# How the gel threshold responds when one event opens several sites

Consider a model film of Hf6 methacrylate clusters. An exposure event on a cluster removes ligands and opens $m$ sites, and two open sites on different clusters can join as a bridge. How does the exposure needed for a gel respond when one feature of this film is changed?

## The model and its threshold

The premises are:

- The number of events $N$ on a cluster is Poisson distributed with mean $\mu$.
- Each event opens $m$ fresh sites, whatever happened before (no saturation). A cluster then has $K=mN$ open sites.
- Each open site is bridged with probability $p$, where $0<p<1$, independently of the other sites on its cluster. Its partner is a randomly chosen open site.
- The film is infinite and the bridges form no loops.

Follow a bridge to the cluster at its far end. A cluster with $K$ open sites is reached with a probability proportional to $K$, and it offers $K-1$ further sites. The mean number of onward bridges is therefore

$$R=p\,\frac{\langle K(K-1)\rangle}{\langle K\rangle}.$$

For the Poisson distribution $\langle N\rangle=\mu$ and $\langle N^2\rangle=\mu+\mu^2$, so

$$R=p\,[m(1+\mu)-1]=p(m-1)+pm\,\mu .$$

By the theorem on branching processes, an infinite tree has a positive probability when $R>1$ and zero probability when $R\le 1$. Setting $R=1$ gives the threshold. If the solution is negative, $R>1$ holds for every $\mu>0$, and the threshold is zero:

$$\mu_c=\max\!\left(0,\ \frac{1+1/p}{m}-1\right).$$

Two quantities guide the predictions. The **starting value** $R_0=p(m-1)$ is the limit of $R$ as $\mu\to0$: a bridge then leads to a cluster with one event, which has $m-1$ further sites. The **slope** $pm$ tells how fast $R$ grows with $\mu$. While $R_0<1$,

$$\mu_c=\frac{1-R_0}{pm}.$$

**Baseline.** Take the assumed values $m=3$ and $p=$ 0.3. Then $R_0=$ 0.600, the slope is 0.900, and $\mu_c=$ 0.444 events per cluster.

## Change 1: more of the open sites pair

Raise $p$ from 0.3 to 0.4 and keep $m=3$.

**Stop and predict.** Does $\mu_c$ rise or fall? Is its relative change smaller or larger than that of $1/p$?

**Reasoning.** A larger $p$ raises both the starting value and the slope. Less remains to be gained, and it is gained faster, so $\mu_c$ falls. The slope alone would make $\mu_c$ follow $1/p$. The higher starting value adds to the fall, so the relative change is larger.

**Calculation.** The remainder $1-R_0$ shrinks from 0.400 to 0.200, and the slope grows to 1.20. The new threshold is $\mu_c=$ 0.167, a fall of 62.5 percent. The quantity $1/p$ falls by 25 percent.

## Change 2: each event opens one site more, or one fewer

Return to $p=$ 0.3. Let $m$ become 4 in one film and 2 in another.

**Stop and predict.** Which film gels at the lower $\mu$? Are the two shifts from the baseline equally large?

**Reasoning.** Both $R_0$ and the slope increase with $m$, so the threshold falls for $m=4$ and rises for $m=2$. In the formula $m$ enters through $1/m$. The step from $1/3$ to $1/2$ is $1/6$, while the step from $1/3$ to $1/4$ is $1/12$. The rise must be twice the fall, as long as neither threshold has reached zero.

**Calculation.**

- For $m=4$, $\mu_c=$ 0.0833, which is 0.361 below the baseline.
- For $m=2$, $\mu_c=$ 1.17, which is 0.722 above it.

Fewer events could simply reflect more openings per event. To check, count the openings per cluster at a threshold above zero:

$$m\mu_c=1+\frac1p-m .$$

As long as the threshold stays above zero, this number falls by one for each site added to an event. It is 2.33 for $m=2$, 1.33 for $m=3$ and 0.333 for $m=4$. Grouping the openings thus saves openings as well as events.

## Change 3: the same openings, scattered independently

Keep $m=3$ and $p=$ 0.3, but let every opening fall on an independently chosen cluster. The mean number of openings per cluster stays $m\mu$, where $\mu$ still counts events per cluster.

**Stop and predict.** The mean is unchanged. Does the threshold move?

**Reasoning.** A bridge now leads to a cluster whose other openings arrived independently of the one used. The $m-1$ companions from the same event are gone, so the starting value drops to zero. The slope stays $pm$. The threshold must rise by the lost starting value divided by the slope:

$$\frac{p(m-1)}{pm}=1-\frac1m .$$

**Calculation.** With $K$ Poisson distributed with mean $m\mu$, $\langle K(K-1)\rangle=(m\mu)^2$. Hence $R=pm\mu$, and the threshold is

$$\mu_{\text{ind}}=\frac{1}{pm}.$$

Its value is 1.11, which exceeds the baseline by $2/3$ of an event per cluster. For $m=1$ there are no companions to lose, and the two thresholds coincide.

## Change 4: a large step in pairing

Restore the grouped openings with $m=3$, and raise $p$ from 0.3 to 0.6.

**Stop and predict.** Change 1 lowered the threshold. How far does it fall now?

**Reasoning.** A cluster with a single event offers two further sites after one has been used. If $p>1/2$, these two carry more than one onward bridge on average. The starting value has then passed 1 before any cluster needs a second event.

**Calculation.** Here $R_0=$ 1.20. The expression $(1+1/p)/m-1$ equals −0.111, so the maximum selects $\mu_c=0$. The fall is the whole baseline value, 0.444. With scattered openings the threshold at this $p$ would still be 0.556.

The large step in pairing, from $p=$ 0.3 to 0.6, is marked by the two vertical lines in the plot of the threshold against $p$, with $m=3$ held fixed. For grouped openings the threshold reaches zero at $p=1/2$, between the two lines, and stays there. For scattered openings it also falls, but remains above zero over the whole range shown.

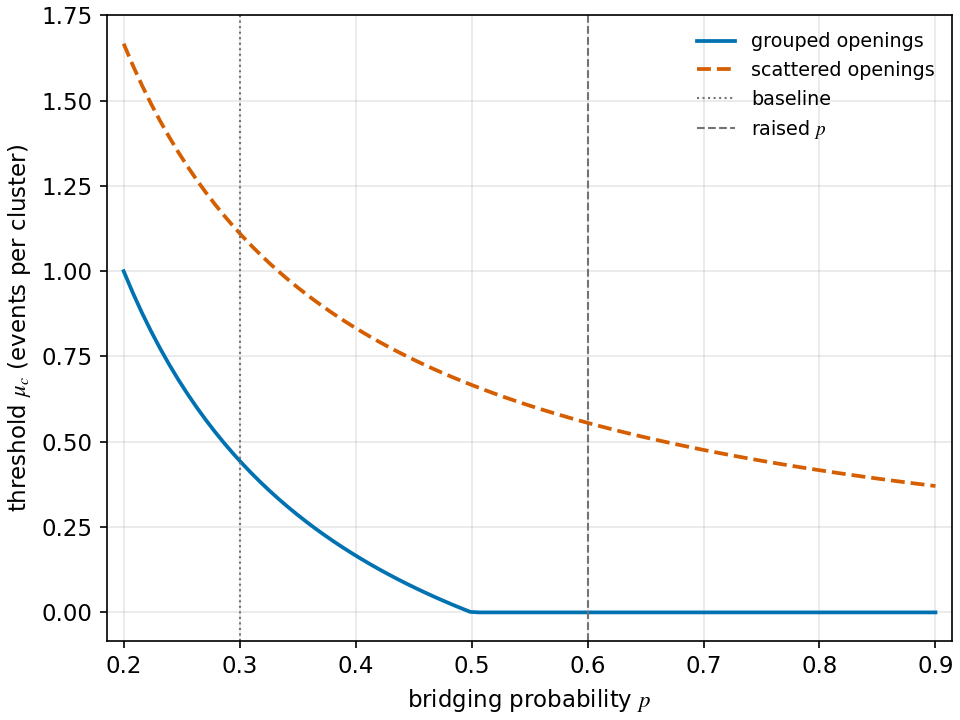

A zero threshold does not mean that the whole film gels at once. A cluster without an event has no open site, so the gel contains at most a fraction $1-e^{-\mu}$ of the clusters, and this bound vanishes as $\mu\to0$.

## Change 5: dilution with inert clusters

Return to the baseline and replace a fraction $f=$ 0.25 of the clusters by inert ones that never open a site. Keep $p$ fixed, and let $\mu$ denote the mean number of events per responsive cluster.

**Stop and predict.** Does dilution raise $\mu_c$?

**Reasoning.** A bridge ends on an open site, and inert clusters have none. No path through the network meets them, so $\mu_c$ does not move.

**Calculation.** Dilution multiplies both $\langle K(K-1)\rangle$ and $\langle K\rangle$ by $1-f$, and the factor cancels in $R$. The threshold remains 0.444 events per responsive cluster. Averaged over all clusters, it is $(1-f)\mu_c=$ 0.333.

## Compare your predictions

| Change from the baseline | New threshold | Shift |
|---|---:|---:|
| $p$ raised to 0.4 | 0.167 | −0.278 |
| $m=4$ | 0.0833 | −0.361 |
| $m=2$ | 1.17 | 0.722 |
| openings scattered | 1.11 | 0.667 |
| $p$ raised to 0.6 | 0 | −0.444 |
| inert clusters added | 0.444 | 0 |

Thresholds are in events per cluster, and in the last row per responsive cluster. Each sign follows from two questions: what does the change do to the starting value $p(m-1)$, and what does it do to the slope $pm$?